\section*{Edge feedback beyond nearest neighbours}

\subsection*{The model and its assumption}

Cut the edge of a line in a dense array into $N$ equivalent fragments, with $N$ even, $N\ge 6$, and fragment $n+N$ identified with fragment $n$. All edges of the array receive the same pattern of moves. Let $x_n$ be the mask displacement of fragment $n$ at wafer scale, and $e_n$ its printed position minus the target, both positive outward. Take a linear response,
\begin{equation}
e_n=e_n^{(0)}+M_0x_n+M_1(x_{n-1}+x_{n+1})+M_2(x_{n-2}+x_{n+2}),
\label{eq:response}
\end{equation}
with real, dimensionless constants and $0<2|M_1|<M_0$. The assumption under study is that the response ends at the nearest neighbours, $M_2=0$. We shall drop it by keeping $M_2$, with more distant couplings still set to zero.

Each iteration moves all fragments at once by $-g\,e_n$, where $g$ is the gain. With $M$ the symmetric response matrix of Eq.~\eqref{eq:response}, the error vector obeys
\begin{equation}
e^{(k+1)}=e^{(k)}-gM\,e^{(k)}.
\end{equation}

\medskip\noindent\textbf{Predict.} Which error patterns keep their shape under this step?

\medskip
Since all fragments are equivalent, try the Fourier modes $\exp(\mathrm{i}n\theta)$, with $\theta=2\pi j/N$ and $j=0,\dots,N-1$. Substitution shows that they are eigenvectors of $M$, with eigenvalues
\begin{equation}
\lambda(\theta)=M_0+2M_1\cos\theta+2M_2\cos2\theta .
\label{eq:spectrum}
\end{equation}
Each iteration multiplies a mode by $1-g\lambda(\theta)$. Let the smallest and largest eigenvalues be $\lambda_-$ and $\lambda_+$, with $\lambda_->0$. Every initial error then decays if and only if $0<g<g_{\mathrm c}=2/\lambda_+$.

For positive gain, the largest modulus of these factors is
\begin{equation}
\rho(g)=\max\,(1-g\lambda_-,\;g\lambda_+-1).
\label{eq:rho}
\end{equation}
The first entry falls with $g$ and the second rises, so the best gain makes them equal:
\begin{equation}
g_*=\frac{2}{\lambda_++\lambda_-},\qquad
\rho_*=\frac{\lambda_+-\lambda_-}{\lambda_++\lambda_-}.
\label{eq:best}
\end{equation}

\subsection*{Where the assumption enters}

The assumption enters when we evaluate $\lambda_\pm$. For $M_2=0$ the extremes belong to the uniform mode, $\theta=0$, and the alternating mode, $\theta=\pi$, which exists because $N$ is even. Thus $\lambda_\pm=M_0\pm2|M_1|$, a spectrum centred on $M_0$. Marking this case by a superscript $0$,
\begin{equation}
g_{\mathrm c}^0=\frac{2}{M_0+2|M_1|},\qquad
g_*^0=\frac1{M_0},\qquad
\rho_*^0=\frac{2|M_1|}{M_0}.
\label{eq:nearest}
\end{equation}

\subsection*{The first correction}

\noindent\textbf{Predict.} Does a weak second-neighbour coupling widen the spectrum or shift it?

\medskip
Put $y=\cos\theta$ in Eq.~\eqref{eq:spectrum}:
\begin{equation}
\lambda=M_0-2M_2+2M_1y+4M_2y^2,\qquad
\frac{\mathrm d\lambda}{\mathrm dy}=2M_1+8M_2y .
\end{equation}
Require $4|M_2|\le|M_1|$. The slope then keeps its sign for $-1<y<1$, and the extremes stay at $\theta=0$ and $\pi$. In both modes a fragment's second neighbours move as it does, so
\begin{equation}
\lambda_\pm=M_0+2M_2\pm2|M_1|.
\label{eq:ends}
\end{equation}
Both ends shift by $2M_2$ and the width is unchanged. Requiring also $M_0+2M_2>2|M_1|$, so that $\lambda_->0$, we obtain
\begin{equation}
g_{\mathrm c}=\frac{2}{M_0+2M_2+2|M_1|},\qquad
g_*=\frac1{M_0+2M_2},\qquad
\rho_*=\frac{2|M_1|}{M_0+2M_2}.
\label{eq:corrected}
\end{equation}
Dividing by Eq.~\eqref{eq:nearest} and expanding to first order in $M_2$ gives
\begin{equation}
\frac{g_{\mathrm c}}{g_{\mathrm c}^0}\simeq1-\frac{2M_2}{M_0+2|M_1|},\qquad
\frac{g_*}{g_*^0}=\frac{\rho_*}{\rho_*^0}\simeq1-\frac{2M_2}{M_0}.
\label{eq:first}
\end{equation}
A positive $M_2$ therefore narrows the range of convergent gains but improves the best contraction factor.

\medskip\noindent\textbf{Predict.} Does that improvement survive if the gain is left at $1/M_0$?

\medskip
It does not. With Eq.~\eqref{eq:ends}, the two entries of Eq.~\eqref{eq:rho} become $2(|M_1|-M_2)/M_0$ and $2(|M_1|+M_2)/M_0$. The larger is
\begin{equation}
\rho(1/M_0)=\frac{2(|M_1|+|M_2|)}{M_0}
=\rho_*^0\left(1+\frac{|M_2|}{|M_1|}\right).
\label{eq:untuned}
\end{equation}
Either sign of $M_2$ worsens the factor, because either shift carries one end of the spectrum farther from $M_0$.

\subsection*{Size for dense lines}

For a model of dense lines in ArF immersion lithography, assume $M_0=2.5$, $M_1=0.8$ and $M_2=\pm0.1$. These values satisfy both conditions on $M_2$, and the numbers below are the model's.

The modes are orthogonal, so $k$ iterations multiply the root-mean-square error by at most $\rho^k$. The number of iterations that guarantees reduction by a factor $Q$ is therefore $k=\lceil\ln Q/\ln(1/\rho)\rceil$. Take $Q=100$.

\begin{center}
\begin{tabular}{lccc}
\hline
 & $M_2=0$ & $M_2=+0.1$ & $M_2=-0.1$\\
\hline
Gain limit $g_{\mathrm c}$ & 0.488 & 0.465 & 0.513\\
Best gain $g_*$ & 0.400 & 0.370 & 0.435\\
Factor $\rho_*$ & 0.640 & 0.593 & 0.696\\
Factor $\rho(1/M_0)$ & 0.640 & 0.720 & 0.720\\
Iterations at $g_*$ & 11 & 9 & 13\\
Iterations at $1/M_0$ & 11 & 15 & 15\\
\hline
\end{tabular}
\end{center}

For $M_2=+0.1$, Eq.~\eqref{eq:first} lowers the gain limit by 4.9\%, and the best gain and its factor by 8.0\%. The unexpanded Eq.~\eqref{eq:corrected} gives 4.7\% and 7.4\%. With the gain left at $1/M_0$, the worst factor instead rises by 12.5\%.

\medskip\noindent\textbf{Predict.} The gain $g=0.48$ lies below $g_{\mathrm c}^0$. Does it still converge for $M_2=+0.1$?

\medskip
It exceeds the corrected limit $0.465$. The multiplier $1-g\lambda_+$ of the uniform mode changes from $-0.968$ to $-1.064$, so a uniform edge error now reverses sign and grows at every iteration.

The sharp minimum of the worst factor $\rho(g)$ deepens and moves to lower gain as $M_2$ increases, as the curves for $M_2=0$ and $\pm0.1$ show at fixed $M_0=2.5$ and $M_1=0.8$. At $g=1/M_0$ the two curves with $M_2\ne0$ cross at $0.720$, above the minimum $0.640$ of the nearest-neighbour model. Each curve reaches $\rho=1$ at its own gain limit, and only the one for $M_2=+0.1$ does so below $g=0.48$.

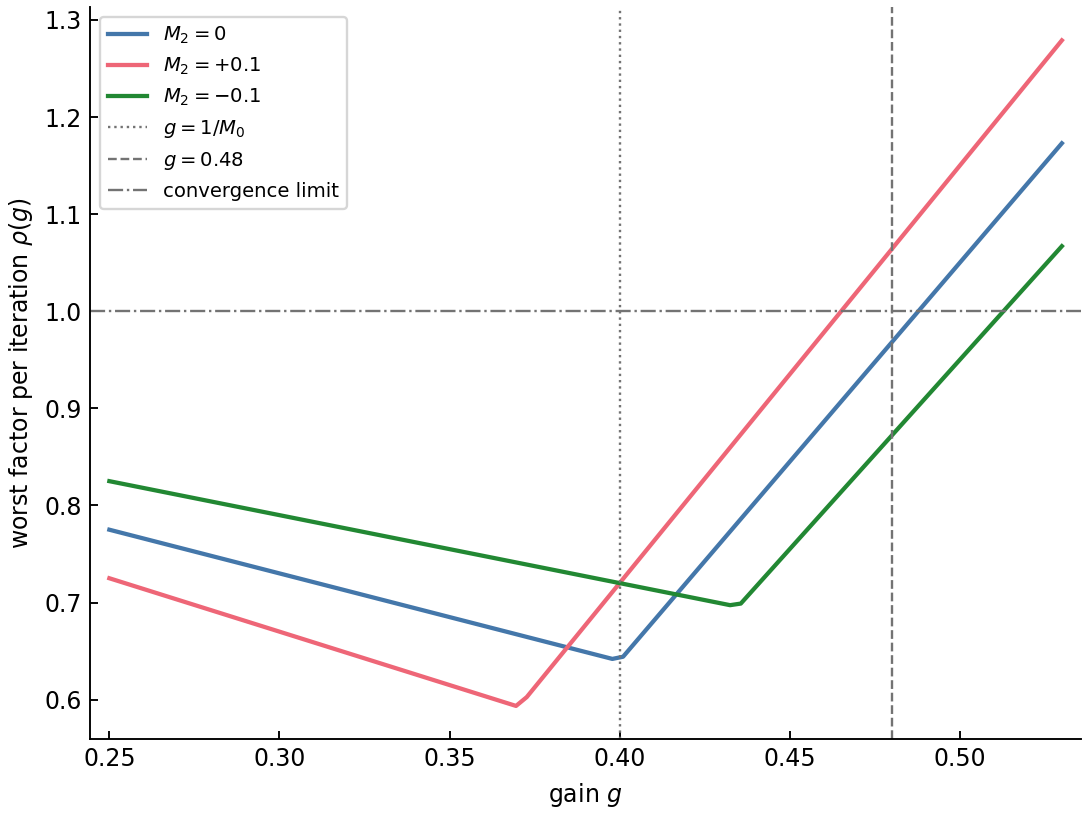

